# Band-tail and trap limits on the steepness of a tunnel transistor

## Statement

An n-channel tunnel transistor has a heavily doped p-type silicon source whose valence band continues into the gap as an exponential tail. Energies $E$ are electron energies measured upward from the nominal valence band edge of the source. The symbols are:

- $D(E)=D_0e^{-E/E_0}$, the number of tail states per unit energy, for $E>0$;
- $\mu$, the source Fermi level, and $f(E)=1/(1+e^{(E-\mu)/kT})$, the occupation of the tail;
- $U>0$, the conduction band edge of the channel, which the gate lowers according to $dU/dV_G=-q$, with $q>0$ the elementary charge;
- $S=dV_G/d\log_{10}I$, the swing, with $I$ the magnitude of the current.

**Tail path.** The swing of the current from the tail has two limits:

$$S_s\to\frac{\ln 10}{q}\,E_0\qquad(\mu-U\gg kT,\;E_0),$$

$$S_s\to\frac{\ln 10}{q\,(1/E_0+1/kT)}\qquad(U-\mu\gg kT).$$

In the first limit the tail states at the channel edge are occupied. In the second they lie above the Fermi level, and the falling state density and the falling occupation act together.

**Trap path.** Let electrons also be excited thermally into traps that are spread evenly in energy, and tunnel from there into the channel. This parallel current obeys

$$S_t>\frac{\ln 10}{q}\,kT ,$$

and approaches the bound for $U-\mu\gg kT$. There the tail current falls faster with $U$ than the trap current, so the swing of the sum returns to $\ln(10)\,kT/q$. A single trap level at $E_d>U$ adds instead a current that does not depend on the gate and is thermally activated with energy $E_d-\mu$ for $E_d-\mu\gg kT$.

## Premises common to both proofs

1. Tunnelling conserves energy. A source state at energy $E$ reaches the channel if $E>U$, and then empties into it at a rate $k_s$ that depends neither on $E$ nor on $U$.
2. The channel states are empty, so no electron returns from the channel.
3. Tail states and traps keep their energies relative to the source when the gate voltage changes. The tail states stay in equilibrium with the source.
4. Both energy distributions are continued to $E\to\infty$.

The tail current is then

$$I_s(U)=qk_sD_0\int_U^\infty e^{-E/E_0}f(E)\,dE .$$

With $\lambda=-d\ln I/dU$, the relation $dU/dV_G=-q$ gives $S=\ln(10)/(q\lambda)$. It remains to find $\lambda$.

A trap holds at most one electron and has one state for it. It is filled from the source at rate $w_e$, returns its electron to the source at rate $w_c$, and loses it to the channel at rate $w_t$. Detailed balance with the source requires $w_e=w_c\,e^{-(E-\mu)/kT}$. The rates $w_c$ and $w_t$ do not depend on $E$, $U$ or $T$, and $\kappa=w_t/w_c$. There are $D_t$ traps per unit energy.

## First proof: evaluating the currents

**Tail integral.** Put $x=(E-\mu)/kT$, $u=(U-\mu)/kT$ and $a=kT/E_0$. Then $I_s=qk_sD_0\,kT\,e^{-\mu/E_0}J(u)$ with

$$J(u)=\int_u^\infty\frac{e^{-ax}}{1+e^x}\,dx,\qquad \lambda_s kT=-\frac{J'(u)}{J(u)}=\frac{e^{-au}}{(1+e^u)\,J(u)} .$$

**Edge above the Fermi level.** For $u>0$ the geometric series for $1/(1+e^x)$ can be integrated term by term:

$$J(u)=\sum_{n=1}^\infty(-1)^{n-1}\frac{e^{-(a+n)u}}{a+n} .$$

For $u\gg1$ the first term dominates, so $\lambda_skT\to a+1$, which is $\lambda_s\to1/E_0+1/kT$. This is the second limit.

**Edge at the Fermi level.** As $u\to0$ the series becomes an alternating sum with a closed form in the digamma function $\psi$:

$$J(0)=\tfrac12\left[\psi\!\left(1+\tfrac a2\right)-\psi\!\left(\tfrac{1+a}2\right)\right].$$

Since $\lambda_skT=1/(2J(0))$ at this point,

$$S_s(U=\mu)=\frac{\ln 10}{q}\,kT\left[\psi\!\left(1+\tfrac a2\right)-\psi\!\left(\tfrac{1+a}2\right)\right].$$

**Edge below the Fermi level.** For $u<0$ write $1/(1+e^x)=1-1/(1+e^{-x})$:

$$J(u)=\frac{e^{-au}}a-R(u),\qquad R(u)=\int_u^\infty\frac{e^{-ax}}{1+e^{-x}}\,dx .$$

For any $b$ between 0 and 1, $1/(1+e^{-x})\le e^{bx}$ at every $x$. Take $b$ as the smaller of $1$ and $a/2$. Then $a-b\ge a/2$, and

$$R(u)\le\frac{e^{-(a-b)u}}{a-b}\le 2e^{bu}\,\frac{e^{-au}}a .$$

The remainder is therefore small against the first term when $b|u|\gg1$, that is, when $\mu-U$ is large against both $kT$ and $E_0$. Then $\lambda_skT\to a$, so $\lambda_s\to1/E_0$. This is the first limit.

**Trap current.** In the steady state the mean occupation $p$ of a trap satisfies $w_e(1-p)=(w_c+w_t)p$. Hence $p=w_e/(w_e+w_c+w_t)$, and detailed balance turns this into

$$p(E)=\frac1{1+(1+\kappa)\,e^{(E-\mu)/kT}} .$$

The trap current follows by integration:

$$I_t=qw_tD_t\int_U^\infty p\,dE=qw_tD_t\,kT\ln(1+y),\qquad y=\frac{e^{-(U-\mu)/kT}}{1+\kappa} .$$

Its logarithmic slope is

$$\lambda_t=\frac1{kT}\,\frac{y}{(1+y)\ln(1+y)} .$$

Because $\ln(1+y)>y/(1+y)$ for $y>0$, $\lambda_t<1/kT$, which is the bound on $S_t$. For $U-\mu\gg kT$, $y\to0$ and the bound is approached.

**Sum of the two.** For $U-\mu\gg kT$ the leading terms are

$$I_s=\frac{qk_sD_0\,e^{-U/E_0}e^{-(U-\mu)/kT}}{1/E_0+1/kT},\qquad I_t=\frac{qw_tD_t}{1+\kappa}\,kT\,e^{-(U-\mu)/kT} .$$

Define $\rho=w_tD_t/[(1+\kappa)k_sD_0]$. The two currents are equal at

$$U_\times=E_0\ln\frac1{\rho\,(1+kT/E_0)},$$

provided this energy also satisfies $U_\times-\mu\gg kT$. Their ratio is $I_s/I_t=e^{-(U-U_\times)/E_0}$. The slope of the sum is the mean of $\lambda_s$ and $\lambda_t$ weighted by the currents, so

$$S=\frac{\ln10}{q}\left[\frac1{kT}+\frac1{E_0\left(1+e^{(U-U_\times)/E_0}\right)}\right]^{-1}.$$

Far above $U_\times$ the second term vanishes and $S\to\ln(10)\,kT/q$.

**Single level.** For $N$ traps at $E_d>U$ the current is $I_d=qw_tN\,p(E_d)$, which does not contain $U$. At fixed $\mu$,

$$-\frac{d\ln I_d}{d(1/kT)}=(E_d-\mu)\,[1-p(E_d)],$$

which tends to $E_d-\mu$ for $E_d-\mu\gg kT$. With the tail current in parallel, $S=S_s(1+I_d/I_s)$. $\square$

## Second proof: shifting the window

Put $E=U+\varepsilon$, so that $U$ leaves the limits of the integral and enters the integrand:

$$I_s(U)=qk_sD_0\int_0^\infty g(U+\varepsilon)\,d\varepsilon,\qquad g(E)=e^{-E/E_0}f(E) .$$

From $df/dE=-f(1-f)/kT$,

$$-\frac{d\ln g}{dE}=\frac1{E_0}+\frac{1-f}{kT} .$$

Differentiating under the integral and dividing by $I_s$ gives an identity:

$$\lambda_s=\frac1{E_0}+\frac{\langle1-f\rangle}{kT} .$$

The brackets denote the average over the electrons that carry the current, with weight $g(E)$ for $E>U$. Since $0<1-f<1$, $S_s$ lies between its two limits at every $U$.

**Upper limit of the edge.** For $E>U$, $1-f(E)>1-f(U)$, and $1-f(U)\to1$ for $U-\mu\gg kT$. Therefore $\langle1-f\rangle\to1$ and $\lambda_s\to1/E_0+1/kT$.

**Lower limit of the edge.** The weight $g$ is $e^{-\varepsilon/E_0}$ times the decreasing function $f$, while $1-f$ increases with energy. Dropping $f$ from the weight can therefore only raise the average (Chebyshev's inequality):

$$\langle1-f\rangle\le\frac1{E_0}\int_0^\infty e^{-\varepsilon/E_0}\,[1-f(U+\varepsilon)]\,d\varepsilon .$$

As $U$ moves far below $\mu$, the bracket tends to zero at each $\varepsilon$ and never exceeds 1. By dominated convergence the integral tends to zero, and $\lambda_s\to1/E_0$.

**Degenerate source.** If $\mu\le0$, every tail state lies above the Fermi level. Then $1-f>1/2$ throughout the window, and

$$S_s<\frac{\ln10}{q\,(1/E_0+1/2kT)} .$$

The occupied limit is not reached in such a source.

**Traps.** Follow one trap through its cycles. Empty, it waits a mean time $1/w_e$. Filled, it keeps the electron for a mean time $1/(w_c+w_t)$ and then releases it to the channel with probability $w_t/(w_c+w_t)$. The long-run rate of transfer is this probability divided by the mean cycle time:

$$\frac{w_t/(w_c+w_t)}{1/w_e+1/(w_c+w_t)}=\frac{w_tw_e}{w_e+w_c+w_t}=w_t\,p(E) .$$

Detailed balance gives $p=1/(1+(1+\kappa)e^{(E-\mu)/kT})$, a Fermi function with a shifted level, so $-d\ln p/dE=(1-p)/kT$. The same shift of the window, now with a flat density, yields

$$\lambda_t=\frac{\langle1-p\rangle_t}{kT}<\frac1{kT},$$

where the average has weight $p$. For $U-\mu\gg kT$ all these $p$ are small and $\lambda_t\to1/kT$.

In that range $\lambda_s-\lambda_t\to1/E_0>0$. Since $d\ln(I_s/I_t)/dU=-(\lambda_s-\lambda_t)$, the ratio $I_s/I_t$ falls to zero as $U$ rises. The slope of the sum, a current-weighted mean, then tends to $1/kT$.

For a single level at $E_d>U$, shifting $U$ changes no part of the current, so its slope is zero. For $E_d-\mu\gg kT$ its transfer rate becomes $[w_t/(1+\kappa)]\,e^{-(E_d-\mu)/kT}$, which is the activated current floor. $\square$

## Numbers for the model source

The tail energy is assumed to be $E_0=$ 25 meV at all temperatures used here. The limits, in mV per decade, are:

| $T$ (K) | Occupied tail | Tail above $\mu$ | Trap bound |
|---|---|---|---|
| 150 | 57.6 | 19.6 | 29.8 |
| 300 | 57.6 | 29.3 | 59.5 |
| 400 | 57.6 | 33.4 | 79.4 |

The occupied tail is steeper than the trap bound if $E_0<kT$. This holds at 300 K and fails at 150 K.

Between the limits, the tail path at 300 K gives:

| $U-\mu$ (meV) | $S_s$ (mV per decade) |
|---|---|
| −200 | 57.4 |
| −100 | 54.2 |
| 0 | 35.8 |
| 100 | 29.5 |
| 200 | 29.3 |

A row with negative $U-\mu$ requires $\mu>|U-\mu|$, because the tail begins at $E=0$. For a source with $\mu\le0$ the bound of the second proof is 38.8 mV per decade.

For the parallel path, assume $\mu=0$, $\kappa=$ 1 and $\rho=$ 10⁻⁴. At 300 K the currents are equal at $U_\times=$ 213 meV. The formula for the sum gives:

| $U$ (meV) | $S$ (mV per decade) |
|---|---|
| 200 | 36.2 |
| 300 | 57.8 |
| 400 | 59.5 |

The silicon gap, 1.12 eV at 300 K (compiled value, Wing 2021), tests premise 4. Because $f$ decreases, $g(E+\delta)\le e^{-\delta/E_0}g(E)$, so the part of $I_s$ from energies above the gap $E_g$ is at most $e^{-(E_g-U)/E_0}$. For $I_t$, the inequalities $y/2\le\ln(1+y)\le y$ at $y\le1$ bound that part by $2e^{-(E_g-U)/kT}$. At $U=$ 400 meV the two bounds are 3.11 × 10⁻¹³ and 1.61 × 10⁻¹².

The plot below shows the swing of the tail path, of the trap path and of their summed current against $U$, from the full integrals at 300 K with $\mu=0$, $E_0=$ 25 meV, $\kappa=$ 1 and $\rho=$ 10⁻⁴. Well below $U_\times$ the sum follows the steep tail path. Around $U_\times$ it leaves that path and rises to the trap bound of 59.5 mV per decade, although the tail path alone stays steep.

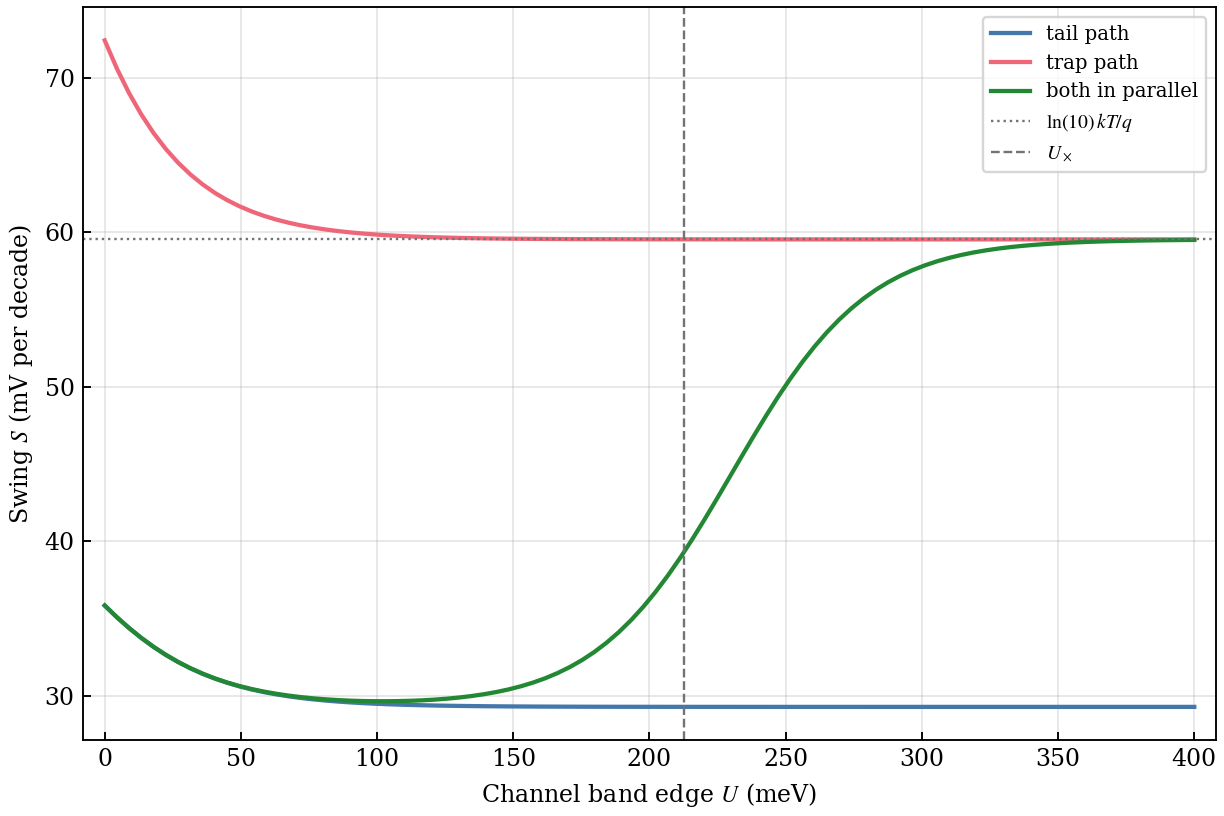

## What each route assumes

Both routes use the common premises: ideal gate coupling, energy-conserving transfer at a constant rate, an empty channel, and state energies fixed to the source.

The first proof needs densities for which the integrals can be evaluated, here an exponential and a constant. It treats a trap through the steady state of its mean occupation. In return it supplies the value at $U=\mu$, the crossover $U_\times$ and the swing of the sum.

The second proof needs a differentiable density and an integrand that vanishes at high energy, with differentiation under the integral allowed. It treats a trap through independent random jumps with constant rates and the long-run average over its cycles. In return it supplies bounds that hold at every $U$.